\section{Boric and silicic acids in a resistivity measurement}

A resistivity meter responds to ions. An acid whose ionization constant is far below the proton concentration of pure water stays mostly molecular when dissolved in ultrapure water, and the few ions it forms also shift the ionization equilibrium of the water. This section derives the resulting conductivity change from the equilibrium and charge-balance conditions, bounds the error of the leading formula, and compares the response with that of a strong acid.

\subsection{Premises and conventions}

The water is uniform and at a fixed temperature. It contains one added acid at total concentration $C>0$ and no other solute. The model gives the acid a single ionization step. For boric and silicic acid these steps are
\begin{equation}
\mathrm{B(OH)_3+H_2O\rightleftharpoons B(OH)_4^-+H^+},
\qquad
\mathrm{Si(OH)_4\rightleftharpoons SiO(OH)_3^-+H^+}.
\end{equation}
In both cases one neutral molecule gives one singly charged anion and one proton. The same algebra therefore covers both acids. The neutral form is written HA and the anion A$^-$. The symbol H$^+$ denotes the hydrated proton.

Let $h$, $o$, $a$ and $n$ be the concentrations of H$^+$, OH$^-$, A$^-$ and HA. The solution is taken as ideal and dilute, with activity coefficients equal to one and constant water activity. The equilibrium constants are expressed in concentrations, so that $K_w$ has the dimension of concentration squared and $K_a$ that of concentration:
\begin{equation}
ho=K_w,\qquad ha=K_a n. \label{eq:mass}
\end{equation}
Conservation of the acid and electroneutrality give
\begin{equation}
n+a=C,\qquad h=o+a. \label{eq:balance}
\end{equation}

The ions migrate independently, with constant molar conductivities $\lambda_H$, $\lambda_{OH}$ and $\lambda_A$. The conductivity is
\begin{equation}
\kappa=\lambda_H h+\lambda_{OH}o+\lambda_A a, \label{eq:kappa}
\end{equation}
and an ideal meter reports $\rho=1/\kappa$. All three molar conductivities are positive, and $\lambda_H>\lambda_{OH}$ is assumed. Three abbreviations shorten the algebra:
\begin{equation}
s=\sqrt{K_w},\qquad
\Lambda=\lambda_A+\frac{\lambda_H-\lambda_{OH}}{2},\qquad
\Sigma=\frac{\lambda_H+\lambda_{OH}}{2}. \label{eq:abbr}
\end{equation}
Both $\Lambda$ and $\Sigma$ are positive.

Without acid, $a=0$ and $h=o$. Equation \eqref{eq:mass} then gives $h=o=s$, and the conductivity of the pure water is
\begin{equation}
\kappa_0=s(\lambda_H+\lambda_{OH})=2s\Sigma. \label{eq:pure}
\end{equation}
The quantity sought is $\Delta\kappa=\kappa-\kappa_0$.

\subsection{The equilibrium state}

Inserting $n=C-a$ into the second relation of \eqref{eq:mass} gives $ha=K_aC-K_aa$, hence
\begin{equation}
a=\frac{K_aC}{K_a+h}. \label{eq:a}
\end{equation}
With $o=K_w/h$, electroneutrality becomes one equation for $h$:
\begin{equation}
h-\frac{K_w}{h}=\frac{K_aC}{K_a+h}. \label{eq:h}
\end{equation}
For $h>0$ the left side increases strictly from $-\infty$ to $+\infty$, while the right side is positive and decreases strictly. Equation \eqref{eq:h} therefore has exactly one positive root. At $h=s$ the left side vanishes and the right side is positive, so the root satisfies $h>s$. The acid raises the proton concentration above its value in pure water.

\subsection{Conductivity in terms of the anion concentration}

The conductivity change can be written as a function of $a$ before \eqref{eq:h} is solved. Electroneutrality fixes the difference $h-o=a$. The sum follows from the identity $(h+o)^2=(h-o)^2+4ho$:
\begin{equation}
h+o=\sqrt{a^2+4s^2}. \label{eq:sum}
\end{equation}
The positive square root applies because both concentrations are positive. Half the sum plus or minus half the difference gives
\begin{equation}
h=\frac{\sqrt{a^2+4s^2}+a}{2},\qquad
o=\frac{\sqrt{a^2+4s^2}-a}{2}. \label{eq:ho}
\end{equation}

The contribution of the water ions to $\kappa$ is now split into the same two combinations:
\begin{equation}
\lambda_Hh+\lambda_{OH}o
=\frac{\lambda_H-\lambda_{OH}}{2}(h-o)
+\frac{\lambda_H+\lambda_{OH}}{2}(h+o).
\end{equation}
Adding $\lambda_Aa$ and subtracting $\kappa_0=2s\Sigma$ yields
\begin{equation}
\Delta\kappa=\Lambda a+\Sigma\left(\sqrt{a^2+4s^2}-2s\right). \label{eq:exact}
\end{equation}
No expansion has been made. The first term is linear in the anion concentration. The second follows from the constraint $ho=K_w$, and multiplication by the conjugate sum shows its size:
\begin{equation}
0<\sqrt{a^2+4s^2}-2s=\frac{a^2}{\sqrt{a^2+4s^2}+2s}<\frac{a^2}{4s}. \label{eq:quad}
\end{equation}
The last inequality uses $\sqrt{a^2+4s^2}>2s$. The second term is thus at most quadratic in $a$.

The coefficient $\Lambda$ can be read from \eqref{eq:ho}. To first order in $a/s$,
\begin{equation}
h=s+\frac a2,\qquad o=s-\frac a2. \label{eq:half}
\end{equation}
Ionization of the acid releases protons at concentration $a$. Half of them combine with hydroxide and half remain. The conductivity gains $\lambda_Aa$ from the anions and $\lambda_Ha/2$ from the remaining protons, and it loses $\lambda_{OH}a/2$ with the hydroxide. The sum of these contributions is $\Lambda a$.

\subsection{The weak-acid limit}

Two dimensionless numbers control the approximation:
\begin{equation}
\varepsilon=\frac{K_a}{s},\qquad
\eta=\frac{K_aC}{K_w}. \label{eq:small}
\end{equation}
The first compares the acid constant with the proton concentration of pure water. The second compares the estimated anion concentration
\begin{equation}
a_*=\frac{K_aC}{s}=\eta s \label{eq:astar}
\end{equation}
with $s$. The estimate $a_*$ results from \eqref{eq:a} when the denominator $K_a+h$ is replaced by $s$. The error of this replacement is bounded as follows.

Since $h>s$, equation \eqref{eq:a} gives the upper bound
\begin{equation}
a<\frac{K_aC}{K_a+s}=\frac{a_*}{1+\varepsilon}<a_*. \label{eq:upper}
\end{equation}
For a lower bound, $(a+2s)^2=a^2+4s^2+4as$ implies $\sqrt{a^2+4s^2}<a+2s$. Equation \eqref{eq:ho} then gives $h<s+a$, and with $a<a_*=\eta s$ also $h<s(1+\eta)$. Inserting this in \eqref{eq:a} gives
\begin{equation}
a>\frac{K_aC}{K_a+s(1+\eta)}=\frac{a_*}{1+\varepsilon+\eta}. \label{eq:lower}
\end{equation}

These bounds carry over to the conductivity. Both terms of \eqref{eq:exact} are positive, so $\Delta\kappa>\Lambda a$. From above, \eqref{eq:quad} and $a<a_*$ give
\begin{equation}
\Delta\kappa<\Lambda a_*+\frac{\Sigma a_*^2}{4s}
=\Lambda a_*\left(1+\frac{\Sigma}{4\Lambda}\eta\right).
\end{equation}
Together,
\begin{equation}
\frac{1}{1+\varepsilon+\eta}
<\frac{\Delta\kappa}{\Lambda a_*}
<1+\frac{\Sigma}{4\Lambda}\eta. \label{eq:bounds}
\end{equation}
At fixed molar conductivities both outer expressions tend to one as $\varepsilon$ and $\eta$ tend to zero. This proves the leading law
\begin{equation}
\boxed{\;
\Delta\kappa\simeq\frac{K_aC}{\sqrt{K_w}}
\left[\lambda_A+\frac{\lambda_H-\lambda_{OH}}{2}\right],
\qquad K_a\ll\sqrt{K_w},\quad K_aC\ll K_w.\;} \label{eq:main}
\end{equation}

The second condition does not require $C\ll s$. Since $\eta=\varepsilon C/s$, it reads $C\ll s/\varepsilon$. When $\varepsilon$ is small, the total acid concentration may exceed the proton concentration of pure water while \eqref{eq:main} still holds.

\subsection{The next term in concentration}

The initial slope and the curvature of $\Delta\kappa(C)$ follow without the assumption that $\varepsilon$ is small. Solving \eqref{eq:a} for $C$ and inserting $h=s+a/2+O(a^2)$ gives
\begin{equation}
C=a\left(1+\frac{h}{K_a}\right)
=\frac{K_a+s}{K_a}\,a+\frac{a^2}{2K_a}+O(a^3).
\end{equation}
With $\alpha=K_a/(K_a+s)$, set $a=\alpha C-\beta C^2+O(C^3)$. The terms in $C^2$ must cancel, which requires $\beta/\alpha=\alpha^2/(2K_a)$. Therefore
\begin{equation}
a=\alpha C-\frac{\alpha^2C^2}{2(K_a+s)}+O(C^3). \label{eq:aseries}
\end{equation}
By \eqref{eq:exact}, $\Delta\kappa=\Lambda a+\Sigma a^2/(4s)+O(a^4)$. Substitution yields
\begin{equation}
\Delta\kappa=\Lambda\alpha C+\alpha^2C^2
\left[\frac{\Sigma}{4s}-\frac{\Lambda}{2(K_a+s)}\right]+O(C^3). \label{eq:second}
\end{equation}
The two parts of the bracket have opposite signs. The positive part comes from the constraint on the water ions. The negative part expresses the suppression of acid ionization by the protons that the acid has already released.

\subsection{Comparison with a strong acid}

The reference is a fully ionized acid with the same concentration $C$ and the same $\lambda_A$. Its anion concentration is $a=C$, and \eqref{eq:exact} applies because its derivation used electroneutrality, the water equilibrium and \eqref{eq:kappa}, but not $K_a$. Hence
\begin{equation}
\Delta\kappa_{\mathrm s}
=\Lambda C+\Sigma\left(\sqrt{C^2+4s^2}-2s\right)
\simeq\Lambda C\qquad(C\ll s). \label{eq:strong}
\end{equation}
The approximation follows from \eqref{eq:quad} with $a$ replaced by $C$. The ratio of the initial slopes, from \eqref{eq:second} and \eqref{eq:strong}, is
\begin{equation}
\frac{(d\Delta\kappa/dC)_{C=0}}{(d\Delta\kappa_{\mathrm s}/dC)_{C=0}}
=\frac{K_a}{K_a+s}\simeq\frac{K_a}{\sqrt{K_w}}
\qquad(K_a\ll s). \label{eq:suppression}
\end{equation}
The weak acid is suppressed by the factor $\varepsilon$ relative to the trace response of the strong acid. The bracket of molar conductivities is the same in both responses, so the suppression comes from the ionized fraction alone.

A related inequality holds at every $C>0$. Write the right side of \eqref{eq:exact} as $f(a)$. Then
\begin{equation}
\frac{f(a)}{a}=\Lambda+\frac{\Sigma}{\sqrt{1+4s^2/a^2}+2s/a},
\end{equation}
which increases with $a$ because the denominator decreases. The weak acid has $a<C$, so $f(a)/a<f(C)/C$. With \eqref{eq:upper},
\begin{equation}
\frac{\Delta\kappa}{\Delta\kappa_{\mathrm s}}
=\frac{f(a)}{f(C)}<\frac aC<\frac{K_a}{K_a+s}<\varepsilon. \label{eq:ineq}
\end{equation}
At equal concentration the weak acid's response is thus smaller than $\varepsilon$ times the full strong-acid response.

\subsection{Resistivity change and detection threshold}

Let $\rho_0=1/\kappa_0$. The drop in resistivity is
\begin{equation}
\rho_0-\rho=\frac1{\kappa_0}-\frac1{\kappa_0+\Delta\kappa}
=\rho_0\,\frac{\Delta\kappa}{\kappa_0+\Delta\kappa}. \label{eq:rho}
\end{equation}
In the weak-acid limit, \eqref{eq:pure} and \eqref{eq:main} give the relative conductivity change
\begin{equation}
\frac{\Delta\kappa}{\kappa_0}\simeq\frac{\Lambda}{2\Sigma}\,\eta. \label{eq:relative}
\end{equation}
It is small when $\eta$ is small at fixed $\Lambda/\Sigma$, and the relative resistivity drop then has the same leading value.

Suppose that the meter registers a drop of at least $\delta\rho$, and let $r=\delta\rho/\rho_0<1$. Setting $\rho_0-\rho=\delta\rho$ in \eqref{eq:rho} and solving for the conductivity change gives $\Delta\kappa=\kappa_0r/(1-r)$. The leading laws \eqref{eq:strong} and \eqref{eq:main} convert this into threshold concentrations for the strong and the weak acid:
\begin{equation}
C_{\mathrm s}\simeq\frac{\kappa_0}{\Lambda}\frac{r}{1-r},
\qquad
C_{\mathrm w}\simeq\frac{\sqrt{K_w}}{K_a}\,C_{\mathrm s}. \label{eq:threshold}
\end{equation}
These expressions require $\varepsilon\ll1$ and $C_{\mathrm s}\ll s$. The latter also ensures the second weak-acid condition, because $K_aC_{\mathrm w}/K_w=C_{\mathrm s}/s$. The threshold concentration is larger for the weak acid by the factor $1/\varepsilon$.

\subsection{Illustration: boric acid at 1 ppb in rinse water}

Consider a model of ultrapure rinse water for wafers that contains boric acid at a mass fraction of 10⁻⁹, or 1 ppb, counted as whole B(OH)$_3$ molecules of mass 61.83 amu. The assumed water density is 1000 kg\,m$^{-3}$. The equilibrium parameters are assumed to be $K_w=$ 10⁻⁸ mol$^2$\,m$^{-6}$ and $K_a=$ 6 × 10⁻⁷ mol\,m$^{-3}$. The assumed molar conductivities are $\lambda_H=$ 350, $\lambda_{OH}=$ 200 and $\lambda_A=$ 40 S\,cm$^2$\,mol$^{-1}$. The meter has an assumed threshold $\delta\rho=$ 10⁴ $\Omega$\,cm. The results below belong to this model.

Division of the acid mass per volume by the molar mass gives $C=$ 1.62 × 10⁻⁵ mol\,m$^{-3}$. The proton concentration of the pure water is $s=$ 1.00 × 10⁻⁴ mol\,m$^{-3}$. The two control parameters are
$\varepsilon=$ 0.00600 and $\eta=$ 9.70 × 10⁻⁴, both below one hundredth, so the conditions of \eqref{eq:main} are met.

The combined molar conductivity is $\Lambda=$ 115 S\,cm$^2$\,mol$^{-1}$. The leading law \eqref{eq:main} gives
$\Delta\kappa=$ 1.12 × 10⁻⁹ S\,m$^{-1}$. Numerical solution of the full balance \eqref{eq:h}, followed by evaluation of \eqref{eq:kappa}, gives 1.11 × 10⁻⁹ S\,m$^{-1}$. The two values agree within one percent.

The pure model water has $\kappa_0=$ 5.50 × 10⁻⁶ S\,m$^{-1}$ and $\rho_0=$ 1.82 × 10⁷ $\Omega$\,cm. The following table compares the full solutions for the weak acid and for a strong acid with the same $C$ and $\lambda_A$.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Weak acid & Strong acid\\
\hline
$\Delta\kappa$ (S\,m$^{-1}$) & 1.11 × 10⁻⁹ & 2.04 × 10⁻⁷\\
$\Delta\kappa/\kappa_0$ & 2.02 × 10⁻⁴ & 0.0371\\
$\rho_0-\rho$ ($\Omega$\,cm) & 3670 & 6.50 × 10⁵\\
\hline
\end{tabular}
\end{center}

The weak acid's resistivity drop lies below the threshold $\delta\rho$, while that of the strong acid exceeds it. The ratio of the two conductivity changes is 0.00544, which is smaller than $\varepsilon$, as \eqref{eq:ineq} requires.

Equation \eqref{eq:threshold} gives the concentrations at which the meter would register each acid: $C_{\mathrm s}=$ 2.63 × 10⁻⁷ mol\,m$^{-3}$ and $C_{\mathrm w}=$ 4.39 × 10⁻⁵ mol\,m$^{-3}$. The weak-acid threshold corresponds to a boric acid mass fraction of 2.71 × 10⁻⁹. The model meter therefore does not register boric acid at 1 ppb, although it registers a strong acid at the same molar concentration.

The plot below shows the resistivity drop from the full solutions for boric acid and for a strong acid at equal molar concentration $C$, with $K_w=$ 10⁻⁸ mol$^2$\,m$^{-6}$, $K_a=$ 6 × 10⁻⁷ mol\,m$^{-3}$ and the molar conductivities held at the values assumed above. The horizontal axis gives $C$ as the corresponding mass fraction of boric acid. At 1 ppb the two curves lie on opposite sides of the threshold $\delta\rho$, and the boric acid curve crosses it only at a higher concentration.

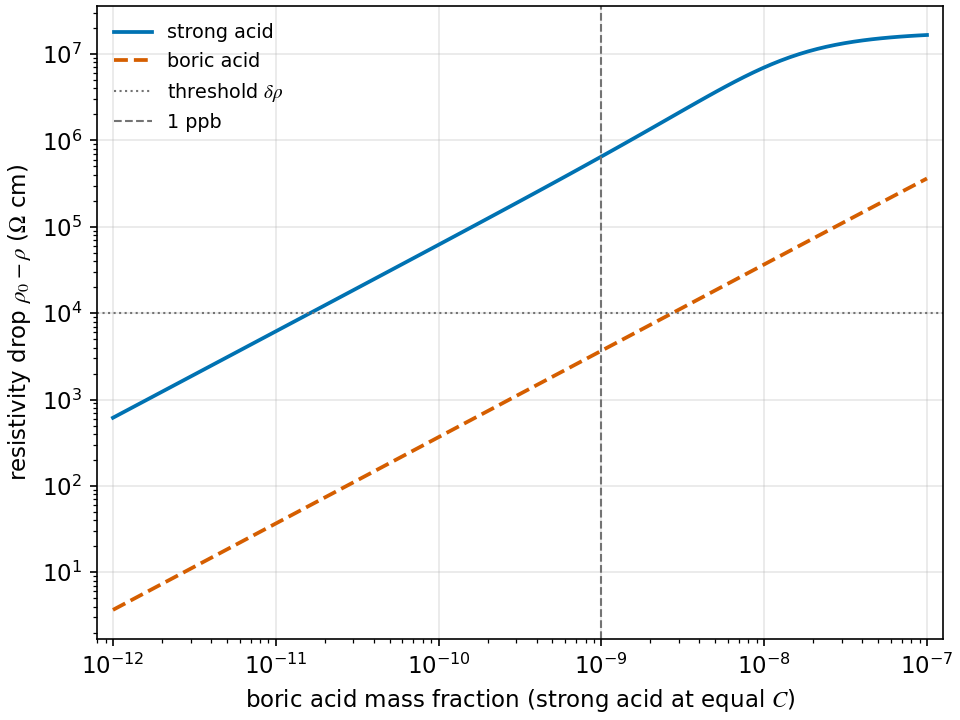

